Moving the hard wall: how oxide penetration shifts levels, centroid and gate capacitance

An electron channel lies in the semiconductor at z > 0, and the oxide lies at z < 0 with the gate behind it. Energies are measured from the semiconductor band edge at the interface. The charge q is positive, and a field F > 0 gives the electron the potential energy qFz in the channel, so it is pressed against the oxide. The oxide is a flat barrier of height U, thick enough that the wave function has died out at the gate. The masses along z are m_s in the semiconductor and m_ox in the oxide. At the interface, ψ and (1/m) dψ/dz are continuous. Bound wave functions are real, and a prime means d/dz unless another variable is named.

The result to be built is this: to first order, penetration acts like a hard wall moved into the oxide by

δ = (ħ/m_s) √(m_ox/(2U)).

PROBLEM 1. What boundary condition does the channel see?

Eliminate the oxide from the problem for a state of energy E < U.

Solution. In the oxide the decaying solution is

ψ(z) = ψ(0) exp(κz), with κ = √(2m_ox(U − E))/ħ.

Its slope at the interface is κψ(0). Continuity of (1/m)ψ′ gives the slope on the channel side:

ψ′(0⁺) = (m_s/m_ox) κ ψ(0).

The ratio of value to slope is therefore a length,

λ(E) = ψ(0)/ψ′(0⁺) = m_ox/(m_s κ) = (ħ/m_s) √(m_ox/(2(U − E))).

The tangent to ψ at the interface reaches zero at z = −λ. For E much smaller than U, λ tends to δ. The amplitude decay length is 1/κ, so the wall displacement is m_ox/m_s times the decay length. The two lengths agree when the masses are equal.

PROBLEM 2. What does a displaced hard wall do?

Find the levels and centroids in a uniform field for a hard wall at z = 0, then for a hard wall at z = −δ with the potential qFz continued up to it.

Solution. Define the length l by

l³ = ħ²/(2m_s qF),

and the scaled energy η = E/(qFl). With s = z/l the Schrödinger equation becomes d²ψ/ds² = (s − η)ψ. Its decaying solution is the Airy function Ai(s − η).

Let −a_n be the zeros of Ai, numbered n = 1, 2, … from the one nearest the origin. A wall at z = 0 requires Ai(−η) = 0, so

E_n⁰ = a_n qFl.

Since l varies as F^(−1/3), E_n⁰ varies as F^(2/3). The Hellmann–Feynman theorem, dE/dF = q⟨z⟩, then gives the centroid

z_n⁰ = 2E_n⁰/(3qF) = (2/3) a_n l.

A wall at z = −δ requires Ai(−δ/l − η) = 0. Hence η = a_n − δ/l, and

E_n = E_n⁰ − qFδ.

The wave function is the old one translated by δ towards the gate, so its centroid is z_n⁰ − δ. It remains to show that the penetrable barrier gives these same shifts.

PROBLEM 3. How far does a level fall if the field is nearly constant?

Let the channel potential be V(z), not necessarily linear. Find the first-order energy change caused by replacing ψ(0) = 0 with ψ(0) = δψ′(0⁺).

Solution. Let ψ₀ be the normalized hard-wall state of energy E⁰, and ψ the state with penetration. Multiply the equation for ψ by ψ₀, multiply the equation for ψ₀ by ψ, subtract, and integrate over z > 0. The potential cancels, and integration by parts leaves an interface term:

(E − E⁰) ∫ψψ₀ dz = −(ħ²/(2m_s)) ψ(0) ψ₀′(0).

To first order, ψ(0) = δψ₀′(0) and the overlap integral is 1. Thus

E − E⁰ = −(ħ²/(2m_s)) [ψ₀′(0)]² δ.

The slope at the wall follows from a force balance. Multiply the hard-wall equation by ψ₀′ and integrate over z > 0. The kinetic term gives (ħ²/(4m_s))[ψ₀′(0)]². The potential term gives −(1/2)∫V′ψ₀² dz, and the energy term gives zero because ψ₀(0) = 0. Therefore

(ħ²/(2m_s)) [ψ₀′(0)]² = ⟨dV/dz⟩, and E − E⁰ = −δ⟨dV/dz⟩.

The level falls by δ times the mean force that presses the electron against the wall. If dV/dz stays between (1 − β)qF and (1 + β)qF, the first-order lowering stays between (1 − β)qFδ and (1 + β)qFδ. In a uniform field it equals qFδ for each level, and the wall slope obeys [ψ₀′(0)]² = 1/l³.

PROBLEM 4. What is the next correction?

For a uniform field, expand the energy in d = δ/l at fixed mass ratio r = m_ox/m_s. Include the energy dependence of λ.

Solution. Write η = a_n − x, so that x is the lowering in units of qFl. The boundary condition of Problem 1 becomes

R(x) = λ(E)/l, with R(x) = Ai(−a_n + x)/Ai′(−a_n + x).

Here Ai′ is the derivative of Ai with respect to its argument. The Airy equation gives

dR/dx = 1 − (x − a_n)R², with R(0) = 0.

Solving in powers of x yields

R(x) = x + a_n x³/3 + O(x⁴).

For the right-hand side, the definitions of δ and l give

d² = r qFl/U, and hence a_n d² = r E_n⁰/U.

Expanding the square root in λ then gives

λ(E)/l = d + a_n d³/(2r) + O(d⁴).

Equating the two sides,

x = d + a_n d³ [1/(2r) − 1/3] + O(d⁴).

There is no d² term. In ordinary units,

E_n⁰ − E_n = qFδ { 1 + [1/2 − m_ox/(3m_s)] E_n⁰/U + O(d³) }.

Two ratios thus control the expansion: E_n⁰/U and (m_ox/m_s)E_n⁰/U. A high barrier must make both small. The first enters through the decay constant, the second through the curvature of the wave function near the wall.

PROBLEM 5. Does the true centroid also move by δ?

Use the energy of Problem 4 to find the centroid, including the tail in the oxide.

Solution. With U fixed and the oxide barrier flat, F enters the Hamiltonian through qFz at z > 0. The Hellmann–Feynman theorem gives

∫₀^∞ zψ² dz = (1/q) dE_n/dF.

The lowering x is a power series in d, and d varies as F^(1/3), so the energy can be differentiated term by term:

∫₀^∞ zψ² dz = (2/3)a_n l − δ + O(l d³).

For the oxide tail, the leading interface value is ψ(0)² = δ²/l³, and the decay constant is κ = r/δ to the same order. The probability of finding the electron in the oxide is

P_ox = ψ(0)²/(2κ) = d³/(2r).

The tail adds −ψ(0)²/(4κ²) = −l d⁴/(4r²) to the centroid, which is of fourth order. The full centroid is therefore

z_n = z_n⁰ − δ + O(l d³).

Most of this shift does not come from charge inside the oxide: the tail's direct contribution is of order d⁴, while the shift is of order d. The whole channel profile moves towards the gate because its wave function no longer has to vanish at the interface.

PROBLEM 6. What happens to the gate capacitance?

The oxide has thickness t and permittivity ε_ox, and the semiconductor has permittivity ε_s. Add a small areal density ΔN of electrons in one subband. Hold its profile ψ² and all charge behind the channel fixed. Find the electrostatic capacitance per area, defined with the voltage between the gate and a plane behind the profile.

Solution. The gate receives the charge qΔN per area. By Gauss's law, the added field at depth z is set by the added electrons that lie beyond z. To the order needed, the electrons in the oxide can be dropped, since Problem 5 puts their first moment at fourth order. The added voltage is

ΔV = qΔN t/ε_ox + (qΔN/ε_s) ∫₀^∞ dz ∫_z^∞ ψ(w)² dw.

Exchanging the order of integration turns the double integral into the centroid z_n. Hence

1/C = t/ε_ox + z_n/ε_s.

Penetration changes 1/C by −δ/ε_s. The same change would result from thinning the oxide by

Δt = (ε_ox/ε_s) δ.

A calculation with a hard wall at the interface therefore gives too small a capacitance within this model.

PROBLEM 7. Apply the result to GaN electrons under a SiO₂ barrier.

The GaN c axis is along z. Its static relative permittivity in this direction is 10.4 (compiled value, Ioffe Institute, 300 K). A fixed negative charge of 3 × 10¹² elementary charges per cm² lies behind the channel, and the field vanishes beyond it. The polarization is taken as uniform within the GaN, and the electron density is taken as low enough to leave F uniform across the channel. The oxide thickness is 3 nm.

The remaining parameters are assumed: m_s = 0.2 mₑ, m_ox = 0.5 mₑ, U = 2.5 eV and a relative oxide permittivity of 3.9. The results below belong to this model. Find the level shifts, the centroid shift and the change in capacitance for the lowest subband.

Solution.

Step 1: field and length scale. Gauss's law gives F = qN_f/ε_s, where N_f is the areal number of fixed charges. This is 0.0522 V/nm. The length of Problem 2 is l = 1.54 nm, and the energy unit is qFl = 80.4 meV.

Step 2: wall displacement. The formula for δ gives

δ = 0.436 nm, and d = δ/l = 0.283.

The decay length at E = 0 is δ/r = 0.175 nm. It is shorter than δ because m_ox exceeds m_s in the model.

Step 3: check the expansion. The first Airy zero has a₁ = 2.338, so E₁⁰ = 188 meV. The two control ratios are E₁⁰/U = 0.0752 and (m_ox/m_s)E₁⁰/U = 0.188.

Step 4: levels. The first-order lowering, common to all levels, is qFδ = 22.8 meV. For comparison, the full matching condition is

Ai(−η) = √(r/(u − η)) Ai′(−η), with u = U/(qFl),

and its roots are found numerically. The lowerings are:

Level n = 1
  Hard-wall energy: 188 meV
  Lowering with the correction of Problem 4: 22.2 meV
  Lowering from the full condition: 22.3 meV

Level n = 2
  Hard-wall energy: 329 meV
  Lowering with the correction of Problem 4: 21.8 meV
  Lowering from the full condition: 21.9 meV

How well does the common lowering qFδ hold as the field grows? The plot compares it with the lowerings from the full matching condition for n = 1 and n = 2 as N_f, and with it F, is varied; the barrier stays at U = 2.5 eV, with m_s = 0.2 mₑ and m_ox = 0.5 mₑ. The three curves nearly coincide at low N_f, while at high N_f both full results fall below the straight line, the second level more than the first.

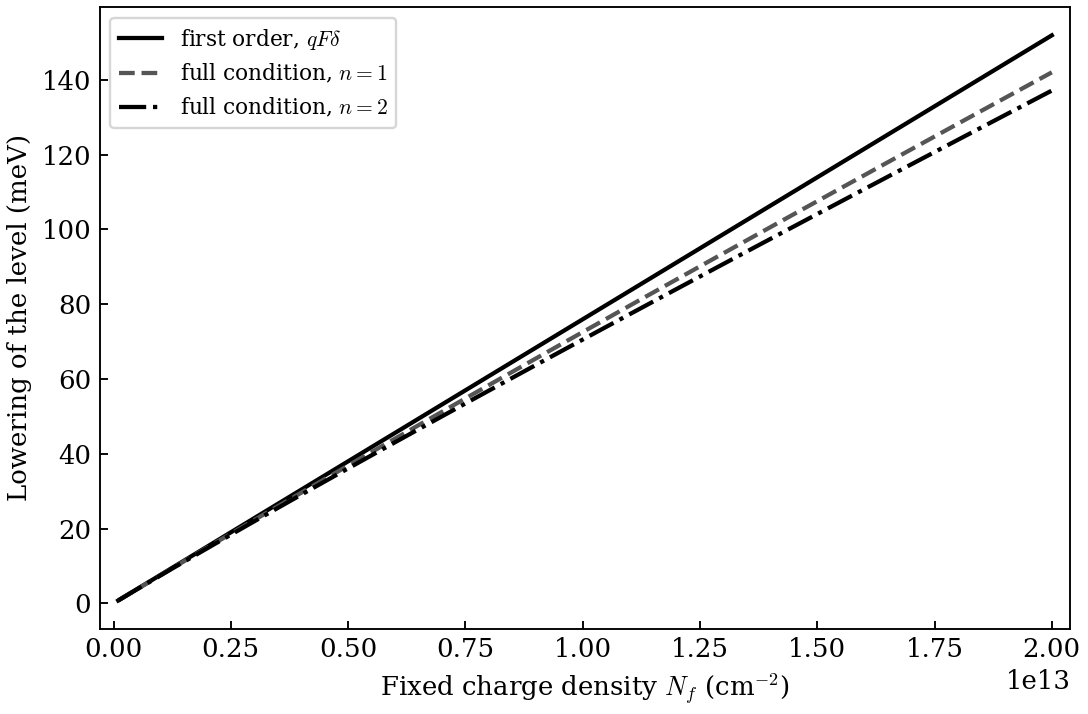

Step 5: centroid. The hard-wall centroid of the lowest subband is 2.40 nm from the interface. Moving it by δ gives 1.96 nm. Integration of the full wave function, oxide tail included, gives 1.98 nm. The share of the electron found in the oxide is 0.427 percent.

Step 6: capacitance. The formula of Problem 6 gives 0.00885 F/m² for the hard wall at the interface and 0.00924 F/m² for the displaced wall. The increase is 4.38 percent. It is equivalent to thinning the oxide by Δt = 0.164 nm.

For this model stack, one length δ thus supplies all three corrections: qFδ for the levels, δ for the centroid and (ε_ox/ε_s)δ for the equivalent oxide thickness.